# Why the current forgets the trap depth, and when it remembers

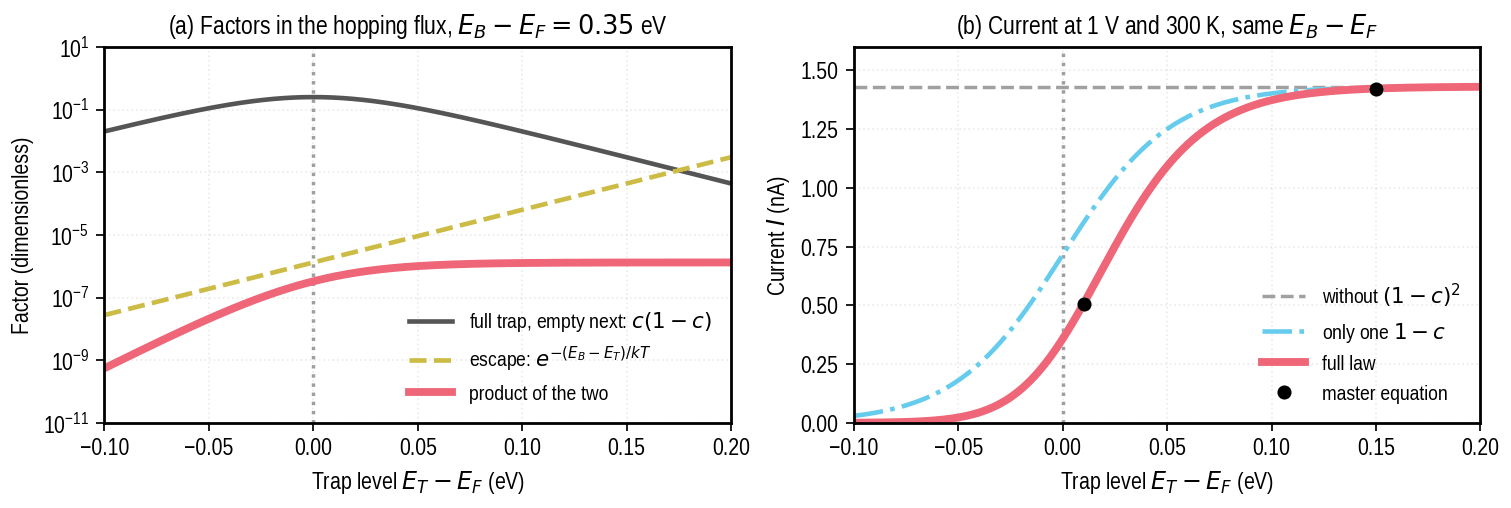

## Two slopes

**Examiner:** This is a model film: electrons hop by thermal activation, without tunnelling, along chains of identical traps holding at most one electron each. The trap level $E_T$ moves. The barrier top $E_B$ stays fixed above the Fermi level $E_F$, and $c$ is the trap occupancy. On the right of panel (a), why is the salmon curve flat?

**Student:** Between 0.10 and 0.20 eV the dark grey curve loses almost exactly as many decades as the yellow one gains. A shallower trap releases its electron faster, but holds one less often. Both changes are exponentials in $E_T/kT$, with opposite signs, so $E_T$ drops out. What remains is $e^{-(E_B-E_F)/kT}$.

**Examiner:** Now go to the far left, below the Fermi level. Why does the plateau disappear?

**Student:** The traps there are practically full, so occupancy can't rise any further to compensate. Only the escape rate still changes, and the flux should follow the yellow curve.

**Examiner:** Compare how far the two climb from −0.10 to −0.05 eV.

**Student:** Yellow climbs by less than one decade. Salmon climbs by about one and a half. So escape isn't the only thing changing. The grey curve is rising as well.

**Examiner:** Although the traps are full?

**Student:** Because they are full. A hop needs a full trap and an empty neighbour, and here $c(1-c)\approx 1-c$. The scarce thing is the vacancy. Deepening the traps makes vacancies exponentially rarer, and each vacancy still moves only when a neighbouring electron escapes, which also becomes exponentially slower. Above the Fermi level the two exponentials cancel; below it they multiply. Far below, the flux becomes proportional to $e^{2(E_T-E_F)/kT}$.

## One factor or two

**Examiner:** Panel (b) has two candidates for the departure from the plateau. What separates them?

**Student:** Blue includes only the saturation of the starting trap: its occupancy falls short of the dilute estimate by a factor $1-c$. Salmon also requires an empty destination, which gives a second $1-c$.

**Examiner:** The black points come from a master equation for all the configurations of a chain, without assuming that neighbouring traps are independent. Which point decides?

**Student:** The left one. At the right one the curves have practically merged.

**Examiner:** Then use its height to find the trap level, once with each candidate. Take $kT=0.026$ eV.

**Student:** Its height divided by that of the dashed line is about 0.35. With two factors, $1-c=\sqrt{0.35}\approx0.59$, so $c\approx0.41$ and

$$E_T-E_F=kT\ln\frac{1-c}{c}\approx0.026\times\ln\frac{0.59}{0.41}\approx0.01\ \text{eV}.$$

With one factor, $1-c=0.35$, and

$$E_T-E_F\approx0.026\times\ln\frac{0.35}{0.65}\approx-0.016\ \text{eV}.$$

**Examiner:** Can you see that second answer without the logarithm?

**Student:** Yes. I go horizontally from the point to the blue curve and cross the dotted line on the way. One factor would put the trap on the wrong side of the Fermi level. The point's actual position calls for two.

**Examiner:** Why may we simply multiply the probabilities of "full here" and "empty next door", when the electrons exclude one another?

**Student:** In this model both contacts are held at the same occupancy $c$. The steady state then has independent traps, even with a current flowing, so the product is exact. With unequal contacts that argument would fail.

**Examiner:** Last question. Two such films have trap levels at 0.15 and 0.20 eV, with everything else as drawn. What does the current tell you about their trap depths?

**Student:** Almost nothing. Escape differs by $e^{0.05/0.026}$, about a factor of seven, yet on the salmon curve I can barely separate the two currents. On the plateau, the current is set by the distance from the Fermi level to the barrier top. The trap depth shows itself only once the traps begin to fill.